# Separating the parts of a total energy

Six electrons, three of each spin, move on a ring of six sites. In the Hubbard model their energy has two parts. The one-electron part, $E_1$, contains the site energies and the energy gained by hopping between neighbours. The repulsion part counts a cost $U$ each time two electrons share a site. If $d$ is the probability that a given site is doubly occupied, averaged over the ring, then

$$E_{\text{total}} = E_1 + 6Ud .$$

The second term depends on the state only through $d$. One straight line therefore gives the repulsion energy of every state of this ring, whether approximate or exact. Wherever a state's total energy and double occupancy are both known, $E_1$ follows, although it is not drawn: it is the total minus the height of the dashed line at the same $d$.

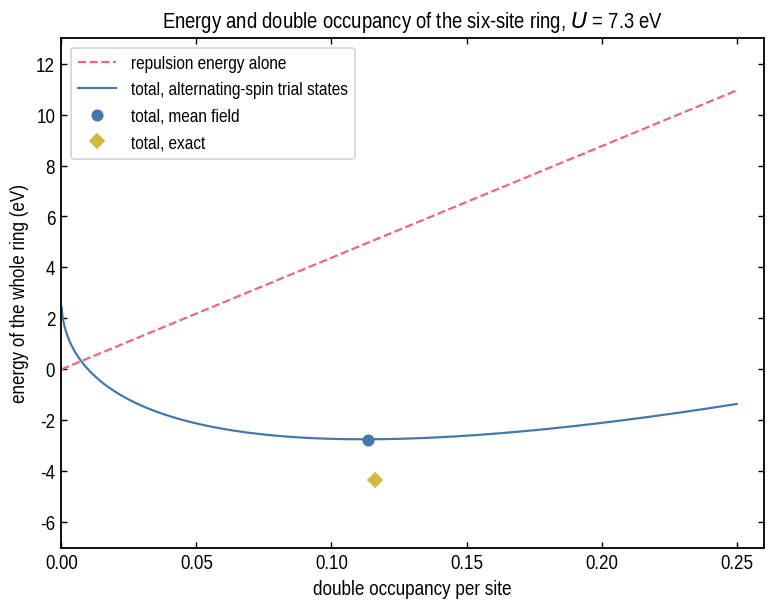

Take the blue circle, the mean-field state, in which each electron feels only the average density of the opposite spin. Its total is about $-2.8$ eV, and the dashed line directly above it stands near $5.0$ eV. Hence

$$E_1 \approx -2.8 - 5.0 = -7.8\ \text{eV}.$$

Now do the same for the yellow diamond, the exact ground state of the model, and compare your two values of $E_1$.

The comparison shows where the mean-field error lies. The exact state is lower in total energy, and one might expect correlated electrons to achieve this by meeting less often. The sideways step from circle to diamond tests that directly. It is small, and its direction means that the repulsion energy goes slightly *up*. The drop in $E_1$ must therefore exceed the vertical distance between the markers: it supplies the whole gain in total energy and also pays for the extra repulsion.

The solid curve helps to explain this. It follows a family of trial states with a fixed pattern of alternating spins, from strongly alternating on the left to no alternation on the right. Moving right from its left end, $E_1$ at first falls faster than the repulsion rises. At the minimum the two changes balance, and the mean-field state lies close to that point. Adjusting the strength of the pattern can do no better.

The exact state is not tied to one pattern. Hops let neighbouring opposite spins change places, and the ground state is a superposition of many spin arrangements. This lowers the one-electron energy at nearly the same double occupancy. Correlation, then, is more than avoidance: two states can have almost equal $d$ and still differ clearly in $E_1$.

Time and hardware: the calculation behind this needed 0.23 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
